## Adhesion limit for a released cantilever

Hydrogen fluoride vapour frees a silicon beam by removing the oxide beneath it,

$$\mathrm{SiO_2 + 4\,HF \rightarrow SiF_4 + 2\,H_2O}.$$

The water formed can condense in the gap. Suppose that a transient load has pressed the beam onto the substrate while liquid was present, that the liquid has then evaporated, and that the load has gone. The question is whether a flat part of the beam can remain stuck.

### Conventions and data

The beam has length $L$, width $w$ and thickness $t$, and the gap has height $g$. The coordinate $x$ runs along the beam from the clamp at $x=0$, and the deflection $u(x)$ is positive towards the substrate. In the S-shaped state the beam leaves the clamp horizontally, bends down over the unstuck length $s$, and lies flat on the substrate for $s<x<L$. The adhesion energy $\Gamma$ is the work per nominal overlap area needed to separate the two dry solid faces. Roughness enters through the value of $\Gamma$, because the area counted is the nominal one.

The premises are linear elasticity, small slopes, a slender beam without shear deformation, and no axial force, built-in stress gradient, weight or other load in the final state. The substrate is rigid.

The setting is a rough hydrophobic silicon beam with $\Gamma=$ 0.0001 J/m². Its thickness is 2 µm, the gap is 2 µm, and its axis lies along the crystal direction [100]. Two lengths are considered: beam A with 300 µm and beam B with 800 µm. The liquid that was present is a model liquid with an assumed surface tension $\gamma=$ 0.07 J/m².

Young's modulus follows from the cubic elastic constants. For stress along [100] and stress-free side faces, the two transverse strains are equal, and

$$0=C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_2 .$$

Inserting $\varepsilon_2$ into $\sigma_1=C_{11}\varepsilon_1+2C_{12}\varepsilon_2$ gives

$$E=\frac{\sigma_1}{\varepsilon_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

With the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), $E=$ 130 GPa.

### A wrong attempt

**The following argument is wrong, and so is its answer.**

> The bending energy of the S-shaped part is
>
> $$U_b(s)=\frac{E w t^3 g^2}{2s^3}.$$
>
> The beam came down in the presence of a liquid. The liquid has an energy $\gamma$ per area, so this energy holds the stuck part:
>
> $$\Gamma=\gamma .$$
>
> The total energy is therefore
>
> $$U(s)=\frac{E w t^3 g^2}{2s^3}-\gamma w(L-s).$$
>
> Setting $dU/ds=0$ gives
>
> $$s_{\text{wrong}}=\left(\frac{3Et^3g^2}{2\gamma}\right)^{1/4},$$
>
> which is 97.2 µm. Beam A is longer than this, so it keeps a flat stuck section of 203 µm after drying.

### The symptom

The answer contains the surface tension of a liquid that is absent from the final state, and it lacks the adhesion energy of the faces that are in contact. If the dry faces were kept the same and another liquid had been used, the formula would give another dry equilibrium. If the liquid were kept the same and the faces were given another $\Gamma$, the formula would give the same equilibrium. Both statements contradict the premise that the final energy consists of bending and dry adhesion.

A balance at the edge of the contact turns this into a number. Let the edge retreat by $ds$, so that an area $w\,ds$ opens. The bending energy released per opened area is

$$\mathcal G(s)=-\frac{1}{w}\frac{dU_b}{ds}=\frac{3Et^3g^2}{2s^4}.$$

At $s=s_{\text{wrong}}$ it amounts to 0.0700 J/m². Separating the dry faces costs 0.0001 J/m². The release exceeds the cost by a factor of 700, so the contact edge moves towards the tip. The claimed equilibrium is no equilibrium.

A check of dimensions does not reveal the slip. Surface tension in N/m and adhesion energy in J/m² have the same dimension, and the wrong formula yields a length.

### The faulty line

The faulty line is

$$\Gamma=\gamma .$$

The two quantities belong to different processes. The surface tension $\gamma$ is the reversible work per area for creating liquid–vapour interface. The adhesion energy describes the replacement of a solid–solid contact by two solid–vapour surfaces. For smooth faces 1 and 2, Dupré's relation reads

$$\Gamma=\gamma_{1V}+\gamma_{2V}-\gamma_{12},$$

where $\gamma_{1V}$ and $\gamma_{2V}$ are the energies per area of the solid–vapour surfaces and $\gamma_{12}$ is that of the solid–solid interface. No liquid–vapour interface occurs in it. For the rough faces considered here, $\Gamma$ is the corresponding separation work divided by the nominal area.

While the gap is wet, the line would also fail in general. Take two like faces with contact angle $\theta$, measured through the liquid. Filling the gap replaces a solid–vapour surface by a solid–liquid interface on each face. With Young's equation, $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$, the energy change per overlap area is

$$2(\gamma_{SL}-\gamma_{SV})=-2\gamma\cos\theta .$$

The coefficient carries a factor 2 and the wetting of the solid. Consider a liquid volume $V$ between parallel faces at distance $h$, with the energy of its free rim left out. The filled area is $V/h$, the energy is $-2\gamma\cos\theta\,V/h$, and the force along increasing $h$ is

$$F_h=-\frac{d}{dh}\left(-\frac{2\gamma V\cos\theta}{h}\right)=-\frac{2\gamma V\cos\theta}{h^2}.$$

For $\cos\theta>0$ the liquid pulls the faces together. For hydrophobic faces, with $\cos\theta<0$ for water, it pushes them apart. Thus $\gamma$ by itself does not even fix the sign of the wet interaction. In the dry state this term is gone, and $\Gamma$ takes its place.

### The mended derivation

**Shape.** The unstuck part carries no distributed load, so $u''''=0$ and $u$ is a cubic. The clamp requires $u(0)=u'(0)=0$. The flat contact requires $u(s)=g$ and $u'(s)=0$. These four conditions give

$$u(x)=g\left[3\left(\frac{x}{s}\right)^2-2\left(\frac{x}{s}\right)^3\right].$$

This shape has the least bending energy for the given $s$. Let $v$ be any smooth change of shape with $v=v'=0$ at both ends. Two integrations by parts give

$$\int_0^s u''v''\,dx=\int_0^s u''''v\,dx=0 .$$

The change therefore adds the non-negative term $\tfrac12 EI\int_0^s (v'')^2dx$ to the energy, where $I$ is the second moment of area of the cross-section.

**Bending energy.** At height $z$ above the mid-plane the magnitude of the axial strain is $|z u''|$. Integrating the energy density $\tfrac12E(zu'')^2$ over the cross-section gives $\tfrac12EI(u'')^2$ per length, with

$$I=\int_{-t/2}^{t/2}w z^2\,dz=\frac{wt^3}{12}.$$

The curvature of the cubic is

$$u''(x)=\frac{6g}{s^2}\left(1-\frac{2x}{s}\right).$$

Since $\int_0^s(1-2x/s)^2dx=s/3$,

$$U_b=\frac{EI}{2}\,\frac{36g^2}{s^4}\,\frac{s}{3}=\frac{6EIg^2}{s^3}=\frac{Ewt^3g^2}{2s^3}.$$

The flat part has $u''=0$ and stores no bending energy.

**Adhesion.** Take the straight, separated beam as the zero of energy. Bringing the dry area $w(L-s)$ into contact lowers the energy by $\Gamma w(L-s)$. Hence

$$U(s)=\frac{Ewt^3g^2}{2s^3}-\Gamma w(L-s),\qquad 0<s\le L .$$

**Equilibrium.** The derivative is

$$\frac{dU}{ds}=-\frac{3Ewt^3g^2}{2s^4}+\Gamma w .$$

It vanishes at

$$\boxed{\,s_*=\left(\frac{3Et^3g^2}{2\Gamma}\right)^{1/4}}$$

The second derivative,

$$\frac{d^2U}{ds^2}=\frac{6Ewt^3g^2}{s^5},$$

is positive for every $s>0$, so this stationary point is the single minimum of $U$ as a function of $s>0$.

For the silicon beam, $s_*=$ 500 µm. The largest slope lies at $x=s_*/2$ and equals $3g/(2s_*)=$ 0.00600. Its square, 3.60 × 10⁻⁵, is the quantity neglected beside 1 when the curvature is written as $u''$.

**Local form.** The curvature on the unstuck side of the contact edge has magnitude $6g/s^2$. Therefore

$$\frac{EI}{2w}\,[u''(s)]^2=\frac{3Et^3g^2}{2s^4}=\mathcal G(s),$$

and the equilibrium condition $\mathcal G=\Gamma$ fixes the radius of curvature at the edge:

$$R_*=\sqrt{\frac{Et^3}{24\Gamma}},\qquad s_*=\sqrt{6gR_*}.$$

Here $R_*=$ 20.8 mm. The gap does not enter $R_*$. It enters $s_*$ through the distance over which the beam must descend.

### What the length means for a beam

If $L<s_*$, then $dU/ds<0$ throughout $0<s<L$. The contact edge moves towards the tip until the flat section has vanished. No S-shaped equilibrium with a flat stuck section exists. A tip held by its edge alone has no flat section and lies outside this statement.

If $L>s_*$, the minimum lies on the beam, and a flat section of length $L-s_*$ can remain. To compare this state with the straight beam, use $Et^3g^2/2=\Gamma s_*^4/3$:

$$U(s_*)=\Gamma w\left(\frac{s_*}{3}-L+s_*\right)=\Gamma w\left(\frac{4s_*}{3}-L\right).$$

Two ranges follow:

- For $s_*<L<4s_*/3$, the stuck state is a local minimum in $s$, but its energy lies above that of the straight beam.
- For $L>4s_*/3$, its energy lies below that of the straight beam.

Even in the second range a straight beam does not stick by itself under the stated premises. Before any area touches, bending costs energy and adhesion returns none. A transient load is needed to cross this barrier. Such a load can bring the beam down, but a flat section can stay down after the load has gone only if $L>s_*$.

Beam A is shorter than $s_*$ and retains no flat stuck section. Beam B is longer than $s_*$ and can retain one of 300 µm. The energies are equal at $L=$ 666 µm, so the stuck state of beam B lies below its straight state.

At what unstuck length can the contact edge come to rest? The bending energy released per opened area, $\mathcal G(s)$, is plotted for the silicon beam with $t=$ 2 µm and $g=$ 2 µm, together with the levels $\Gamma$ and $\gamma$ and the lengths of the two beams. The curve meets $\Gamma$ beyond the end of beam A but within beam B, whereas its crossing with $\gamma$ lies within both beams and gives the wrong length.

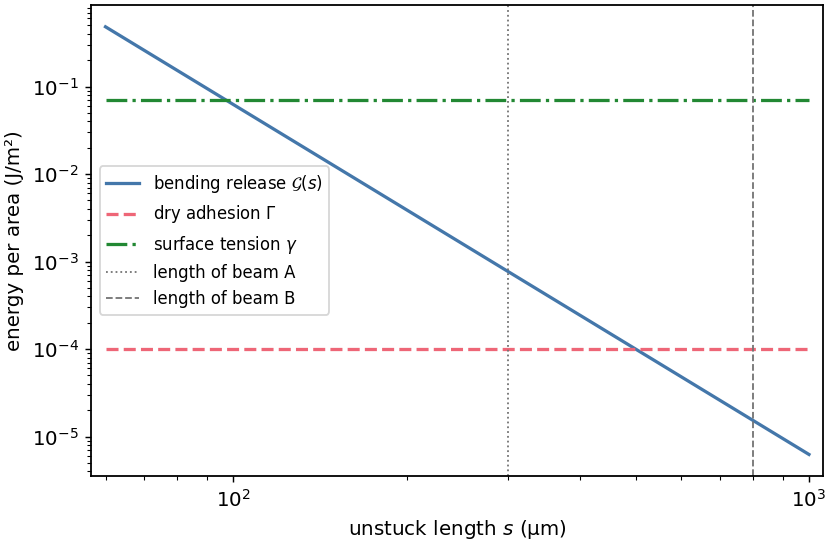

### Size of the error

Dividing the two lengths removes the modulus, the thickness and the gap:

$$\frac{s_{\text{wrong}}}{s_*}=\left(\frac{\Gamma}{\gamma}\right)^{1/4}.$$

The inserted energy is too large by a factor of 700. The fourth root reduces this to a factor of 5.14 in length. The wrong length is 80.6 percent too short. Because $\gamma$ is an assumed value, these factors belong to the model liquid.

The error also changes the design of the gap. Setting $s_*=L$ gives the gap at which the flat section of a beam of length $L$ just disappears:

$$g_{\min}=L^2\sqrt{\frac{2\Gamma}{3Et^3}} .$$

A larger gap gives $s_*>L$ and rules out a flat stuck section. Since $g_{\min}\propto\Gamma^{1/2}$, the substitution of $\gamma$ raises the required gap by a factor of 26.5. For beam A the two calculations compare as follows.

| Quantity | Wrong: $\gamma$ inserted | Mended: $\Gamma$ inserted |
|---|---:|---:|
| Energy per area (J/m²) | 0.07 | 0.0001 |
| Length given by the formula for the unstuck part (µm) | 97.2 | 500 |
| Flat stuck section of beam A (µm) | 203 | none |
| Limiting gap for beam A (µm) | 19.1 | 0.721 |

The actual gap of 2 µm lies above the mended limit and below the wrong one. The slip thus reverses the verdict on beam A: it predicts a flat stuck section where the dry energy balance permits none.